\section*{Relativistic enhancement of valence hyperfine constants}

The magnetic moment of a nucleus couples to an unpaired electron, such as the electron bound to a donor atom. Within an electron level of angular momentum $j$, the coupling defines the hyperfine constant $A$ through
\begin{equation}
H_{\mathrm{hf}} = A\,\mathbf{I}\cdot\mathbf{j},
\label{eq:def}
\end{equation}
where $\mathbf{I}$ and $\mathbf{j}$ are the nuclear and electronic angular momenta in units of $\hbar$. We derive $A$ from the Dirac equation and show that it is a nonrelativistic value, the Fermi--Segr\`e value, multiplied by the Casimir--Racah factor $F_j$. We then compare model bismuth and phosphorus donors in silicon.

\subsection*{1. Conventions and premises}

We use SI units. The electron has charge $-e$ and mass $m$, and $W$ is its energy minus the rest energy $mc^2$. With the fine-structure constant $\alpha$, the Bohr radius is $a_0=\hbar/(mc\alpha)$ and the Hartree energy is $E_h=\hbar^2/(ma_0^2)$. The Bohr magneton is $\mu_B=e\hbar/(2m)$. The nucleus has charge $Ze$ and magnetic moment $\boldsymbol{\mu}=g_I\mu_N\mathbf{I}$, where $\mu_N$ is the nuclear magneton and $g_I$ the nuclear $g$ factor. We abbreviate $\zeta=Z\alpha$ and label the quantisation axis by the index 3. The premises are these.

\begin{enumerate}
\item One electron obeys the Dirac equation with a static, central potential energy $V(r)$. The other electrons are frozen and enter through $V$.
\item The nucleus is a point charge and a point magnetic dipole. The dipole is treated in first-order perturbation theory.
\item In an inner region, $r<r_m$, the nucleus is unscreened, so that $V=-\zeta\hbar c/r$. The electron is a weakly bound valence electron, and $W$ is set to zero there. The hyperfine integral is evaluated with this inner solution, continued to infinite radius.
\item Near $r_m$ the inner region overlaps an outer region in which the motion is nonrelativistic and semiclassical (WKB). The outer region carries the normalisation of the state. At large distance $V=-ze^2/(4\pi\varepsilon_0 r)$, where $ze$ is the charge of the ion left when the electron is removed.
\item The nuclear charge satisfies $\zeta^2<j(j+1)$. For $j=1/2$ this reads $Z\alpha<\sqrt{3}/2$.
\end{enumerate}

\subsection*{2. The radial Dirac equations}

The Dirac wave function consists of two two-component spinors, the large component $u$ and the small component $v$. With the Pauli matrices $\boldsymbol{\sigma}$ and the momentum $\mathbf{p}$, they obey
\begin{equation}
c\,\boldsymbol{\sigma}\cdot\mathbf{p}\,v=(W-V)\,u,\qquad
c\,\boldsymbol{\sigma}\cdot\mathbf{p}\,u=(2mc^2+W-V)\,v .
\label{eq:dirac}
\end{equation}
In a central potential the radial and angular variables separate:
\begin{equation}
u=\frac{P(r)}{r}\,\Omega_{\kappa},\qquad
v=i\,\frac{Q(r)}{r}\,\Omega_{-\kappa},\qquad
\int_0^\infty (P^2+Q^2)\,dr=1 .
\label{eq:ansatz}
\end{equation}
Here $P$ and $Q$ are real, and $\Omega_\kappa$ is the normalised spin-angle function with orbital quantum number $l$, total angular momentum $j$ and projection $m_j$. The label is $\kappa=-(l+1)$ for $j=l+1/2$ and $\kappa=l$ for $j=l-1/2$. Thus $s_{1/2}$, $p_{1/2}$ and $p_{3/2}$ have $\kappa=-1$, $+1$ and $-2$. We write $k=|\kappa|=j+1/2$, so that $j(j+1)=\kappa^2-1/4$.

Let $\hat{\mathbf{r}}$ be the radial unit vector and $\mathbf{l}$ the orbital angular momentum in units of $\hbar$. The spin-angle functions satisfy
\begin{equation}
\boldsymbol{\sigma}\cdot\mathbf{l}\;\Omega_\kappa=-(\kappa+1)\,\Omega_\kappa,\qquad
\boldsymbol{\sigma}\cdot\hat{\mathbf{r}}\;\Omega_\kappa=-\Omega_{-\kappa},
\label{eq:omega}
\end{equation}
where the second relation fixes their relative phase. Insert Eq.~\eqref{eq:ansatz} into Eq.~\eqref{eq:dirac} and use the identity $\boldsymbol{\sigma}\cdot\mathbf{p}=-i\hbar\,(\boldsymbol{\sigma}\cdot\hat{\mathbf{r}})(\partial_r-\boldsymbol{\sigma}\cdot\mathbf{l}/r)$. The angular functions cancel, leaving
\begin{equation}
\frac{dP}{dr}+\frac{\kappa}{r}P=\frac{2mc^2+W-V}{\hbar c}\,Q,\qquad
\frac{dQ}{dr}-\frac{\kappa}{r}Q=-\frac{W-V}{\hbar c}\,P .
\label{eq:radial}
\end{equation}

\subsection*{3. The hyperfine constant as a radial integral}

The nuclear dipole has the vector potential $\boldsymbol{\mathcal{A}}=(\mu_0/4\pi)\,\boldsymbol{\mu}\times\hat{\mathbf{r}}/r^2$. It enters Eq.~\eqref{eq:dirac} through $\mathbf{p}\to\mathbf{p}+e\boldsymbol{\mathcal{A}}$ and therefore couples the large component to the small one. In a state with nuclear projection $m_I$ and electronic projection $m_j$, the expectation value of the added term is
\begin{equation}
\Delta E=2ec\,\mathrm{Re}\!\int u^\dagger\,\boldsymbol{\sigma}\cdot\boldsymbol{\mathcal{A}}\,v\,d^3r
=\frac{\mu_0}{4\pi}\,2ec\,g_I\mu_N m_I\,S\;\mathrm{Re}\,T .
\label{eq:shift}
\end{equation}
We have used $\boldsymbol{\sigma}\cdot(\boldsymbol{\mu}\times\hat{\mathbf{r}})=\boldsymbol{\mu}\cdot(\hat{\mathbf{r}}\times\boldsymbol{\sigma})$ and split the integral into a radial and an angular factor,
\begin{equation}
S=\int_0^\infty\frac{PQ}{r^2}\,dr,\qquad
T=i\,\langle\Omega_\kappa|(\hat{\mathbf{r}}\times\boldsymbol{\sigma})_3|\Omega_{-\kappa}\rangle .
\label{eq:ST}
\end{equation}

To evaluate $T$, replace $\Omega_{-\kappa}$ by $-\boldsymbol{\sigma}\cdot\hat{\mathbf{r}}\,\Omega_\kappa$. The product rule of the Pauli matrices gives $(\hat{\mathbf{r}}\times\boldsymbol{\sigma})(\boldsymbol{\sigma}\cdot\hat{\mathbf{r}})=i\,\mathbf{b}$, with $\mathbf{b}=(\boldsymbol{\sigma}\cdot\hat{\mathbf{r}})\,\hat{\mathbf{r}}-\boldsymbol{\sigma}$. Hence $T$ is the expectation value of $b_3$ in the state $\Omega_\kappa$.

Within a level of fixed $j$, the projection theorem for vector operators gives $\langle b_3\rangle=m_j\langle\mathbf{b}\cdot\mathbf{j}\rangle/[j(j+1)]$. Since $\mathbf{j}=\mathbf{l}+\boldsymbol{\sigma}/2$ and $\hat{\mathbf{r}}\cdot\mathbf{l}=0$, the first term of $\mathbf{b}$ contributes $(\boldsymbol{\sigma}\cdot\hat{\mathbf{r}})^2/2=1/2$ to $\mathbf{b}\cdot\mathbf{j}$. By Eq.~\eqref{eq:omega}, $\boldsymbol{\sigma}\cdot\mathbf{j}$ has the value $-(\kappa+1)+3/2=1/2-\kappa$. The difference of the two is $\kappa$, so $T=\kappa m_j/[j(j+1)]$.

Equation~\eqref{eq:def} gives $\Delta E=A\,m_Im_j$ for the same state. Comparison with Eq.~\eqref{eq:shift} yields
\begin{equation}
A=\frac{\mu_0}{4\pi}\,2ec\,g_I\mu_N\,\frac{\kappa}{j(j+1)}\,S .
\label{eq:AS}
\end{equation}
It remains to find $P$ and $Q$ and to integrate their product.

\subsection*{4. The zero-energy solution near the nucleus}

Following premise 3, put $W=0$ and $V=-\zeta\hbar c/r$ in Eq.~\eqref{eq:radial}. Introduce a dimensionless radius $x$ and an operator $D$:
\begin{equation}
x=\sqrt{\frac{8Zr}{a_0}},\qquad D=r\frac{d}{dr}=\frac{x}{2}\frac{d}{dx}.
\label{eq:x}
\end{equation}
Multiply both radial equations by $r$ and note that $2mcr/\hbar=x^2/(4\zeta)$. They become
\begin{equation}
(D+\kappa)P=\Big(\frac{x^2}{4\zeta}+\zeta\Big)Q,\qquad
(D-\kappa)Q=-\zeta P .
\label{eq:pair}
\end{equation}
Applying $D+\kappa$ to the second equation and substituting the first eliminates $P$, with the result $(D^2-\kappa^2)Q=-(x^2/4+\zeta^2)Q$. Written out, this is Bessel's equation of order $2\gamma$:
\begin{equation}
x^2\frac{d^2Q}{dx^2}+x\frac{dQ}{dx}+(x^2-4\gamma^2)\,Q=0,\qquad
\gamma=\sqrt{(j+\tfrac12)^2-(Z\alpha)^2}.
\label{eq:bessel}
\end{equation}
Premise 5 is equivalent to $\gamma>1/2$.

The Bessel function of the second kind behaves as $r^{-\gamma}$ at the origin and would make the potential energy of the state diverge, so we discard it. The remaining solution is the Bessel function $J_{2\gamma}$, and the second of Eqs.~\eqref{eq:pair} supplies $P$:
\begin{equation}
\begin{aligned}
Q&=C\,\zeta\,J_{2\gamma}(x),\\
P&=C\Big[\kappa J_{2\gamma}-\frac{x}{2}J'_{2\gamma}\Big]
=C\Big[(\kappa-\gamma)J_{2\gamma}+\frac{x}{2}J_{2\gamma+1}\Big].
\end{aligned}
\label{eq:PQ}
\end{equation}
A prime denotes $d/dx$, and the last form uses $xJ'_\nu=\nu J_\nu-xJ_{\nu+1}$. The constant $C$ sets the amplitude.

At small $x$, both $P$ and $Q$ vary as $r^\gamma$, and the probability density varies as $r^{2\gamma-2}$. For $j=1/2$ we have $\gamma<1$, so the Dirac density diverges at a point nucleus. We therefore compute $A$ from the integral $S$ and not from a density at the origin.

At large $x$, the asymptotic form $J_\nu\simeq\sqrt{2/(\pi x)}\,\cos(x-\nu\pi/2-\pi/4)$ gives
\begin{equation}
P\simeq C\sqrt{\frac{x}{2\pi}}\;\sin\Big(x-\pi\gamma-\frac{\pi}{4}\Big).
\label{eq:asym}
\end{equation}
The amplitude of $Q$ relative to that of $P$ falls as $2\zeta/x$. We take the overlap region of premise 4 to lie in this range of $x$. There relativity appears in the phase of $P$, through $\gamma$, while the amplitude is independent of $\gamma$. A relativistic and a nonrelativistic state with the same $C$ thus have the same amplitude where they join the outer region.

\subsection*{5. Evaluating the integral}

From Eq.~\eqref{eq:x}, $dr/r^2=(16Z/a_0)\,dx/x^3$. Inserting Eq.~\eqref{eq:PQ} into Eq.~\eqref{eq:ST} gives
\begin{equation}
S=\frac{16Z\zeta C^2}{a_0}\int_0^\infty
\Big[\kappa J_{2\gamma}^2-\frac{x}{4}\big(J_{2\gamma}^2\big)'\Big]\frac{dx}{x^3}.
\label{eq:Sx}
\end{equation}
Integrate the second term by parts, first up to a finite limit $X$:
\begin{equation}
\int_0^X\Big[\kappa J_{2\gamma}^2-\frac{x}{4}\big(J_{2\gamma}^2\big)'\Big]\frac{dx}{x^3}
=\Big(\kappa-\frac12\Big)\int_0^X\frac{J_{2\gamma}^2}{x^3}\,dx-\frac{J_{2\gamma}^2(X)}{4X^2}.
\label{eq:parts}
\end{equation}
The boundary term at the origin varies as $x^{4\gamma-2}$ and vanishes because $\gamma>1/2$. The term at $X$ vanishes as $X\to\infty$. What remains is a Weber--Schafheitlin integral, which for $2\nu+1>s>0$ has the value
\begin{equation}
\int_0^\infty\frac{J_\nu^2(x)}{x^s}\,dx=
\frac{\Gamma(s)\,\Gamma\big(\nu+\frac{1-s}{2}\big)}
{2^s\,\Gamma\big(\frac{1+s}{2}\big)^2\,\Gamma\big(\nu+\frac{1+s}{2}\big)} .
\end{equation}
For $s=3$ and $\nu=2\gamma$ its condition is again $\gamma>1/2$. Using $\Gamma(\nu+2)=(\nu+1)\nu(\nu-1)\Gamma(\nu-1)$, we find
\begin{equation}
\int_0^\infty\frac{J_{2\gamma}^2}{x^3}\,dx=\frac{1}{8\gamma(4\gamma^2-1)},\qquad
S=\frac{Z^2\alpha\,C^2}{a_0}\,\frac{2\kappa-1}{\gamma(4\gamma^2-1)} .
\label{eq:S}
\end{equation}

Dividing Eq.~\eqref{eq:parts} by its limit for $X\to\infty$ gives the fraction of $S$ collected inside a radius $r$:
\begin{equation}
f(r)=8\gamma(4\gamma^2-1)\Big[\int_0^X\frac{J_{2\gamma}^2}{x^3}\,dx
-\frac{J_{2\gamma}^2(X)}{(4\kappa-2)X^2}\Big],\qquad X=\sqrt{\frac{8Zr}{a_0}} .
\label{eq:f}
\end{equation}
At small radius $f$ varies as $r^{2\gamma-1}$, with an exponent that decreases as $Z$ rises.

\subsection*{6. The Casimir--Racah factor}

Insert Eq.~\eqref{eq:S} into Eq.~\eqref{eq:AS}. The constants combine through $ec\alpha=2\mu_B/a_0$. The quantum numbers combine through
\begin{equation}
\frac{\kappa(2\kappa-1)}{j(j+1)}=\frac{4\kappa}{2\kappa+1}=\frac{4k}{2l+1},
\end{equation}
since $2\kappa+1$ has the sign of $\kappa$ and the magnitude $2l+1$. The result is
\begin{equation}
A=g_IE_0\,\frac{16\,Z^2a_0C^2}{2l+1}\,\frac{k}{\gamma(4\gamma^2-1)},\qquad
E_0=\frac{\mu_0}{4\pi}\frac{\mu_N\mu_B}{a_0^3}.
\label{eq:AC}
\end{equation}
As a frequency, the energy unit is $E_0/h=47.7$ MHz.

The nonrelativistic limit is $\zeta\to0$ at fixed $Z$, $a_0$, $E_0$ and $C$. It replaces $\gamma$ by $k$. Because $4k^2-1=4j(j+1)$,
\begin{equation}
A_{\mathrm{nr}}=g_IE_0\,\frac{4\,Z^2a_0C^2}{(2l+1)\,j(j+1)} .
\label{eq:Anr}
\end{equation}
The ratio of Eqs.~\eqref{eq:AC} and \eqref{eq:Anr}, taken at equal outer amplitude, is the Casimir--Racah factor:
\begin{equation}
\boxed{\,F_j=\frac{A}{A_{\mathrm{nr}}}=\frac{4j\,(j+\frac12)\,(j+1)}{\gamma\,(4\gamma^2-1)}\,}
\label{eq:F}
\end{equation}
It does not contain $l$, so $s_{1/2}$ and $p_{1/2}$ electrons share the value
\begin{equation}
F_{1/2}=\frac{3}{\gamma(4\gamma^2-1)},\qquad \gamma=\sqrt{1-(Z\alpha)^2}.
\label{eq:Fhalf}
\end{equation}

The denominator of Eq.~\eqref{eq:F} increases with $\gamma$ for $\gamma>1/2$, and $\gamma$ falls from $k$ as $Z$ grows. Hence $F_j$ exceeds 1 and rises with $Z$. Expanding with $\gamma=k-\zeta^2/(2k)+\dots$ gives
\begin{equation}
F_j=1+\frac{12k^2-1}{2k^2(4k^2-1)}\,(Z\alpha)^2+O\big((Z\alpha)^4\big).
\label{eq:series}
\end{equation}
The coefficient is $11/6$ for $j=1/2$ and $47/120$ for $j=3/2$.

The steep rise for heavy nuclei belongs to $j=1/2$: in the plot of Eq.~\eqref{eq:F} against $Z$, $F_{1/2}$ reaches 2.46 at bismuth ($Z=83$), where $F_{3/2}$ is only 1.16. The expansion in Eq.~\eqref{eq:series}, drawn for $j=1/2$, follows the full result at phosphorus ($Z=15$) but falls well short at bismuth, where it gives 1.67.

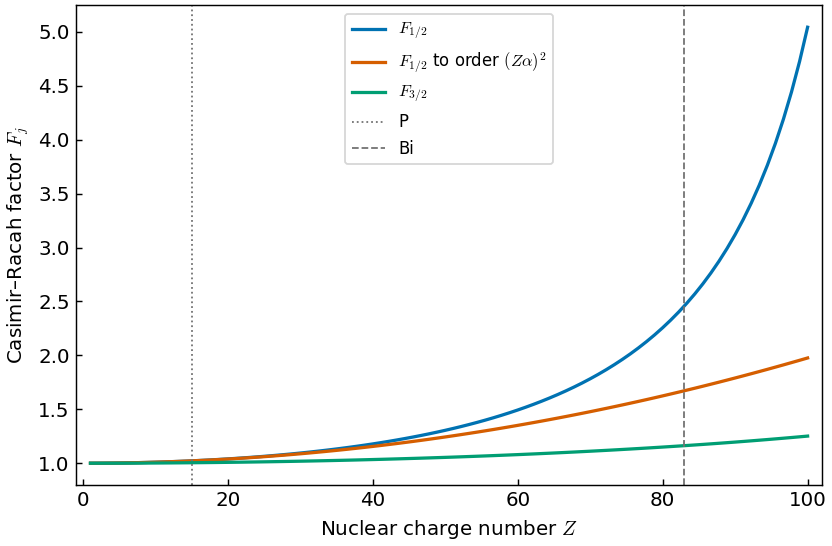

For an $s$ electron, Eq.~\eqref{eq:Anr} can be expressed through a density. With $\kappa=-1$ and $\gamma=1$, Eq.~\eqref{eq:PQ} reduces to $P=-C\,xJ_1(x)/2$, which tends to $-2CZr/a_0$ at the origin. The nonrelativistic wave function has the magnitude $|P|/(r\sqrt{4\pi})$, so
\begin{equation}
|\psi_{\mathrm{nr}}(0)|^2=\frac{Z^2C^2}{\pi a_0^2},\qquad
A_{\mathrm{nr}}=\frac43\,\mu_0\,g_I\mu_N\mu_B\,|\psi_{\mathrm{nr}}(0)|^2 .
\label{eq:fermi}
\end{equation}
This is the Fermi contact formula with an electron $g$ factor of 2.

\subsection*{7. Fixing the amplitude: the Fermi--Segr\`e value}

By premise 4, the outer solution has the WKB form
\begin{equation}
P=\frac{B}{\sqrt{q}}\,\sin\Big(\int_{r_m}^r q\,dr'+\phi_m\Big).
\label{eq:wkb}
\end{equation}
The local wave number $q$ is defined by setting $\hbar^2q^2/(2m)$ equal to $W-V$ minus the centrifugal energy. The phase $\phi_m$ comes from the inner solution and is therefore independent of $W$.

In the overlap region we keep the Coulomb term of $q$, which gives $q=\sqrt{2Z/(a_0r)}=4Z/(a_0x)$. Equating the amplitudes in Eqs.~\eqref{eq:asym} and \eqref{eq:wkb} then yields $B^2=2ZC^2/(\pi a_0)$.

Let $r_t$ be the outer turning point. Normalisation, with $\sin^2$ replaced by its mean $1/2$, and the WKB quantisation rule for the principal quantum number $n$ read
\begin{equation}
\frac{B^2}{2}\int_{r_m}^{r_t}\frac{dr}{q}=1,\qquad
\int_{r_m}^{r_t}q\,dr+\phi_m=\pi n+\text{const}.
\end{equation}
Treat $n$ as continuous and differentiate the second relation with respect to $W$. The moving limit contributes nothing because $q(r_t)=0$, and $\partial q/\partial W=m/(\hbar^2q)$. Therefore
\begin{equation}
\frac{m}{\hbar^2}\int_{r_m}^{r_t}\frac{dr}{q}=\pi\frac{dn}{dW},\qquad
B^2=\frac{2m}{\pi\hbar^2}\frac{dW}{dn},\qquad
C^2=\frac{1}{Za_0E_h}\frac{dW}{dn}.
\end{equation}
The level spacing $dW/dn$ has replaced the unknown shape of the screened potential.

Define the effective quantum number $n^*$ and the quantum defect $\delta$ by $W=-z^2E_h/(2n^{*2})$ and $n^*=n-\delta$. Differentiating $W$ and using Eq.~\eqref{eq:fermi} gives
\begin{equation}
C^2=\frac{z^2}{Za_0n^{*3}}\Big(1-\frac{d\delta}{dn}\Big),\qquad
|\psi_{\mathrm{nr}}(0)|^2=\frac{Zz^2}{\pi a_0^3n^{*3}}\Big(1-\frac{d\delta}{dn}\Big).
\label{eq:FS}
\end{equation}
The second expression, valid for $s$ electrons, is the Fermi--Segr\`e formula. Inserting $C^2$ into Eq.~\eqref{eq:Anr} and multiplying by $F_j$ gives the complete result under premises 1 to 5:
\begin{equation}
\boxed{\,A=g_IE_0\,\frac{4}{(2l+1)\,j(j+1)}\,\frac{Zz^2}{n^{*3}}\Big(1-\frac{d\delta}{dn}\Big)F_j\,}
\label{eq:final}
\end{equation}
The fraction containing $l$ and $j$ is $16/3$ for $s_{1/2}$ and $16/9$ for $p_{1/2}$.

Relativity also advances the phase in Eq.~\eqref{eq:asym} by $\pi(k-\gamma)$, which shifts the level through the quantisation rule. That shift belongs to $n^*$, which must be taken from the energy of the relativistic level. The factor $F_j$ describes the change near the nucleus at a given $n^*$ and $d\delta/dn$.

\subsection*{8. Illustration: bismuth and phosphorus donors in silicon}

We model the donor electron as an effective spin $1/2$ whose wave function is spread over the host crystal. Near the donor nucleus it is taken to equal $\sqrt{w}$ times a normalised valence $s_{1/2}$ orbital of the donor atom. The silicon host enters through the weight $w$. Since $A$ is proportional to $C^2$, it is multiplied by $w$. For a quantum defect independent of $n$, Eq.~\eqref{eq:final} becomes
\begin{equation}
\frac{A}{g_I}=\frac{16}{3}\,E_0\,w\,\frac{Zz^2}{n^{*3}}\,F_{1/2}.
\label{eq:donor}
\end{equation}
Dividing by $g_I$ separates the electronic part of the coupling from the choice of isotope.

For both donors we assume the model parameters $w=0.02$, $z=2$ and $n^*=2$. Both nuclear charges satisfy premise 5. The last three rows of the table rest on the assumed parameters and are values of the model, not of the real donors.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & P & Bi \\
\hline
$Z$ & 15 & 83 \\
$Z\alpha$ & 0.109 & 0.606 \\
$\gamma$ for $j=1/2$ & 0.9940 & 0.7957 \\
$F_{1/2}$ & 1.022 & 2.460 \\
$w\,|\psi_{\mathrm{nr}}(0)|^2$ (\AA$^{-3}$) & 0.322 & 1.78 \\
$A_{\mathrm{nr}}/(hg_I)$ (MHz) & 38.2 & 211 \\
$A/(hg_I)$ (MHz) & 39.0 & 519 \\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:f} shows where these couplings arise. A sphere of radius 0.01 nm contains 98.50\% of the integral $S$ for P and 99.93\% for Bi. At its surface the model's binding energy $|W|$, dropped under premise 3, is 0.63\% and 0.11\% of the unscreened Coulomb energy, respectively. Inside an assumed nuclear radius of 7 fm lie 0.43\% of $S$ for P and 13\% for Bi. The share that depends on treating this small sphere as a point charge and a point dipole is thus more than ten times larger for Bi.

With equal $w$, $z$ and $n^*$, these three parameters cancel in the ratio of the two couplings:
\begin{equation}
\frac{(A/g_I)_{\mathrm{Bi}}}{(A/g_I)_{\mathrm{P}}}
=\frac{Z_{\mathrm{Bi}}}{Z_{\mathrm{P}}}\,\frac{F_{1/2}(\mathrm{Bi})}{F_{1/2}(\mathrm{P})}
=5.533\times 2.406=13.3.
\end{equation}
The first factor is the nonrelativistic scaling with nuclear charge, and the second is the relativistic enhancement. Conversely, solving Eq.~\eqref{eq:donor} for $w$ from a given $A/g_I$ with $F_{1/2}$ left out overestimates the weight by 2.2\% for the model P donor and by a factor of 2.46 for the model Bi donor.